# How many cells does a contact need?

I've been modelling a metal contact on a thin semiconductor layer as a ladder of resistors. The contact, of length $d$, is cut into $n$ equal cells. Current runs along the layer and can leave for the metal, taken as a perfect conductor, only at each cell's centre.

The natural length here is the transfer length $L_t$, over which current moves from layer to metal in a long contact. Today's run compares the ladder's contact resistance $R_c$ with the exact result for the continuous version of the same model, for three values of $d/L_t$.

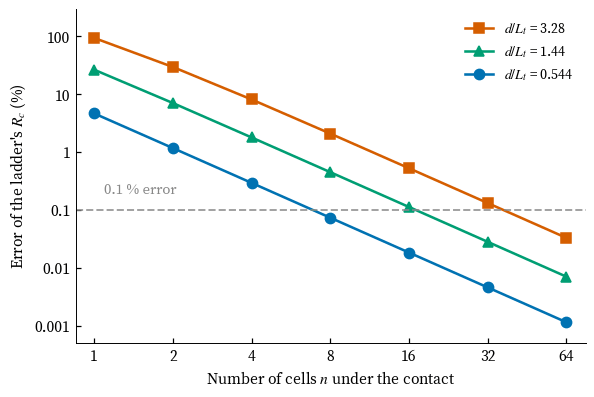

On the right the three lines run parallel. Each doubling of $n$ divides the error by four, so the error goes as $1/n^2$. That fits a ladder tapped at its cell centres: like the midpoint rule for integrals, its leading error is quadratic in the step.

What caught my eye was the dashed line. Blue meets it at about $n = 7$, orange only at about $n = 37$. The same accuracy costs one contact five times as many cells as the other.

**Idea:** the number of cells isn't what counts. What counts is the length of one cell, $h = d/n$, measured in transfer lengths. At the two crossings:

- blue: $h/L_t = 0.544/7 \approx 0.078$
- orange: $h/L_t = 3.28/37 \approx 0.089$

A factor of five has shrunk to a difference of about 14 %. If the idea is right, teal should cross with a cell length between these two, so somewhere between $1.44/0.089 \approx 16$ and $1.44/0.078 \approx 18$ cells. Its marker at $n = 16$ and the slope after it settle the matter.

The small drift from 0.078 to 0.089 is real. Expanding the ladder's formula for fine cells gives

$$\text{error} \approx C\left(\frac{h}{L_t}\right)^2,$$

where $C$ slides from $1/6$ for a contact much shorter than $L_t$ to $1/8$ for a much longer one. For an error of 0.001, those limits give $h/L_t = \sqrt{0.006} \approx 0.077$ and $\sqrt{0.008} \approx 0.089$. Both crossings fit.

**Where does the square law give out?** Look at the top left. Orange's first step down is shallower than its later ones. With $n = 1$ the single cell is 3.28 transfer lengths long, and the law with $C = 1/8$ would give an error of $3.28^2/8 \approx 1.34$, or 134 %. The marker is well below that.

I can get this point directly. In units of $R_{sh}L_t/W$ (sheet resistance times transfer length over contact width), the current first crosses half a cell of layer, $3.28/2 = 1.64$, then passes into the metal through $1/3.28 \approx 0.30$. The total is 1.94, while the exact value for so long a contact is almost 1. So the ladder is about 94 % too high, which is where the marker sits. Most of that resistance is the half cell of layer, which grows only linearly with $h$. The square law needs cells short compared with $L_t$.

**Using it on a new contact.** Say $d = 0.50$ µm and $L_t = 0.10$ µm, so $d/L_t = 5$, beyond anything plotted. The contact is long, so $C = 1/8$. For a 1 % error:

$$\frac{h}{L_t} = \sqrt{8 \times 0.01} \approx 0.28, \qquad n = \frac{5}{0.28} \approx 18.$$

For 0.1 %, the cells must be $\sqrt{10}$ times shorter, which makes about 56 of them.

Note for the next ladder: find $L_t$ first, choose $h$ as a fraction of it, and let $n$ follow.

Run time: the run behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs.
